# Scanner levelling over die-scale topography: the assumption that the stage follows without delay

**The result under comment.** A wafer surface has height $h(y)=A\cos ky$ along the scan, with period $P$ and $k=2\pi/P$. A slit of width $s$ and uniform intensity crosses it at constant speed. At each instant the scanner sets height and tilt to the least-squares line through the surface inside the slit. The scan-averaged defocus of a wafer point is then $F\,h(y)$, with

$$F=1-G,\qquad G=j_0(q)^2+3j_1(q)^2,\qquad q=\frac{\pi s}{P},$$

$$j_0(q)=\frac{\sin q}{q},\qquad j_1(q)=\frac{\sin q-q\cos q}{q^2}.$$

For $q\to0$, $F\to q^4/45$. Defocus means surface height minus the height of the focal plane. The assumption examined here is that the line is followed at the instant it is fitted.

## Comments on the derivation

**"Fit a line."** Let the slit centre be at $y_0$ and write a position in the slit as $y=y_0+sx/2$, with $-1\le x\le1$. Since $ks/2=q$, the surface in the slit is $A\cos(ky_0+qx)$. Two averages over the slit are needed:

$$\langle\cos qx\rangle=j_0(q),\qquad \langle x\sin qx\rangle=j_1(q).$$

The odd averages vanish. The constant of the fit is the mean height, and the slope in $x$ is the first moment divided by $\langle x^2\rangle=1/3$. The fitted line is therefore

$$p(y_0,x)=A\left[j_0\cos ky_0-3j_1\,x\sin ky_0\right].$$

**"Average over the scan."** This second average follows one wafer point, not one slit position. A point at fixed $y$ sits at $x$ when the slit centre is at $y_0=y-sx/2$, so $ky_0=ky-qx$. Averaging the line over $x$ with this substitution gives

$$\langle p\rangle=A\left[j_0^2+3j_1^2\right]\cos ky=G\,h(y).$$

Each Bessel function appears squared because the slit averages twice: once in the fit and once in the exposure.

**"For long periods."** The squares expand as

$$j_0^2=1-\frac{q^2}{3}+\frac{2q^4}{45}-\dots,\qquad 3j_1^2=\frac{q^2}{3}-\frac{q^4}{15}+\dots$$

The tilt term cancels the $q^2$ left by the height term, and $F=q^4/45$ remains at leading order.

**Where the assumption enters.** The substitution $ky_0=ky-qx$ was put into the line fitted at that same $y_0$. This step requires the focal plane to take up the fitted height and tilt with no delay.

## Comments on the correction

**Drop the assumption.** Let height and tilt both arrive late by a time $\tau$, otherwise unchanged. At scan speed $v$ the slit centre has meanwhile advanced by $\delta=v\tau$. With the scan towards $+y$, the line in force at $y_0$ is $p(y_0-\delta,x)$. In the scan average, $ky$ becomes $ky-k\delta$, and the mean defocus is

$$d(y)=A\left[\cos ky-G\cos(ky-k\delta)\right].$$

**Separate the two parts.** Expanding the second cosine,

$$d(y)=A\left[(1-G\cos k\delta)\cos ky-G\sin k\delta\,\sin ky\right].$$

To first order in $\delta$ the correction is $-A\,G\,k\delta\sin ky$. It is a quarter period out of step with the topography, so it is largest on the slopes and zero on the crests.

**Find the amplitude.** Adding the squares of the two coefficients gives the amplitude fraction $T$:

$$T^2=F^2+4G\sin^2\frac{k\delta}{2}.$$

For fixed $F>0$ and small $\delta$,

$$T=F+\frac{G\,(k\delta)^2}{2F}+\dots$$

The first correction to the amplitude is thus quadratic, although the first correction to the defocus itself is linear.

**Why $G$ and not $G^2$.** Squaring the out-of-step part alone gives $G^2(k\delta)^2$. The in-step part is $F+G(k\delta)^2/2$ to second order, and its square adds $FG(k\delta)^2$. Since $G^2+FG=G$, the sum has a single factor $G$.

**What the delay leaves alone.** While a given point is exposed, its own height is constant, and the defocus varies only through the focal plane. With delay, the plane heights seen at $y$ are those seen without delay at $y-\delta$. The variance of defocus during exposure is therefore shifted along the wafer, not enlarged.

Its average over a period follows from the line. The mean of $p^2$ is $A^2(j_0^2+9j_1^2/3)/2=A^2G/2$, and the mean of $\langle p\rangle^2$ is $A^2G^2/2$. The difference is $A^2GF/2$, which does not contain $\delta$.

**Reverse the scan.** For the opposite direction $\delta$ changes sign. Two fields with the same topography, scanned in opposite directions, then differ in mean defocus by an amplitude $2AG\sin k\delta$. The average of the two has the amplitude $A(1-G\cos k\delta)$, in which the linear correction has cancelled.

## Comments on the size

**Put in the setting.** The slit is 5 mm wide and the polish topography has a period of 10 mm, so $q=\pi/2$. The closed form gives $F=$ 0.102. The long-period form would give 0.135, which is too large here, so the closed form is used below.

The model takes an assumed topography amplitude $A$ of 50 nm, an assumed scan speed of 500 mm/s and an assumed delay of 0.2 ms. The plane then lags by $\delta=$ 0.100 mm, or $k\delta=$ 0.0628 rad.

| Quantity | Value in the model |
|---|---|
| Mean defocus amplitude without delay, $AF$ | 5.10 nm |
| Out-of-step amplitude, $AG\sin k\delta$ | 2.82 nm |
| Mean defocus amplitude with delay, $AT$ | 5.90 nm |
| Difference between scan directions, $2AG\sin k\delta$ | 5.64 nm |
| Root-mean-square variation during exposure, $A\sqrt{GF/2}$ | 10.7 nm |

**Read the correction.** The delay raises the mean defocus amplitude by 15.8 percent. The quadratic term alone predicts 17.1 percent, slightly more than the full expression.

**When the delay matters as much as the fit.** The two terms in $T^2$ are equal when $\sin(k\delta/2)=F/(2\sqrt G)$. For this slit, period and speed, that happens at a delay of 0.343 ms. The amplitude is then $\sqrt2$ times its value without delay.

**The long-period law changes.** At fixed $\delta>0$, letting $q\to0$ sends $G$ to 1 and $F$ to $q^4/45$, while $k\delta=2q\delta/s$ falls only as the first power of $q$. Hence

$$T\to k\delta=\frac{2\pi\delta}{P}.$$

The mean defocus fraction falls as $1/P$ instead of $1/P^4$. With the assumed lag, the two terms in $T^2$ are equal at a period of 12.2 mm. The given period is shorter than this, and there the residue of the fit is the larger term.

With the delay, the mean defocus fraction $T$ falls far more slowly at long periods than the fraction $F$ without it; both are plotted against the period for a slit of 5 mm and a lag of 0.100 mm. The two curves nearly coincide at the shortest periods and separate around the marked period, where the two terms in $T^2$ are equal. Beyond it $T$ approaches the line $k\delta$, while $F$ continues its steep fall.

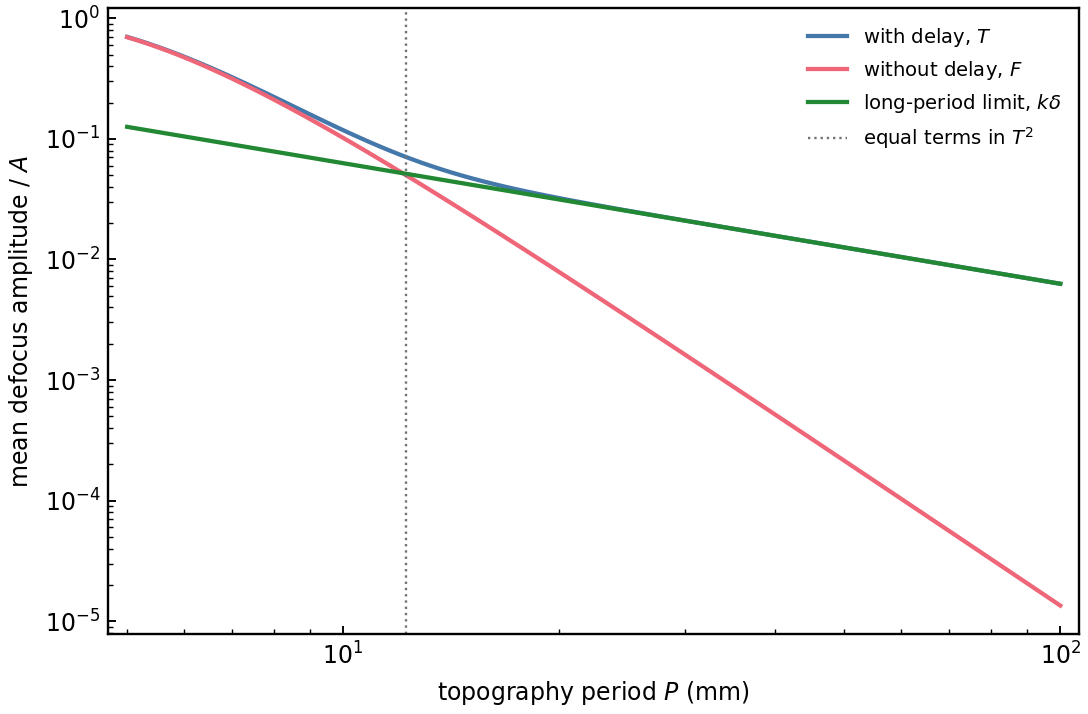

**Premises used.** The correction holds for sinusoidal topography along the scan, a uniform slit, constant speed, and one common delay for height and tilt with no change in their size.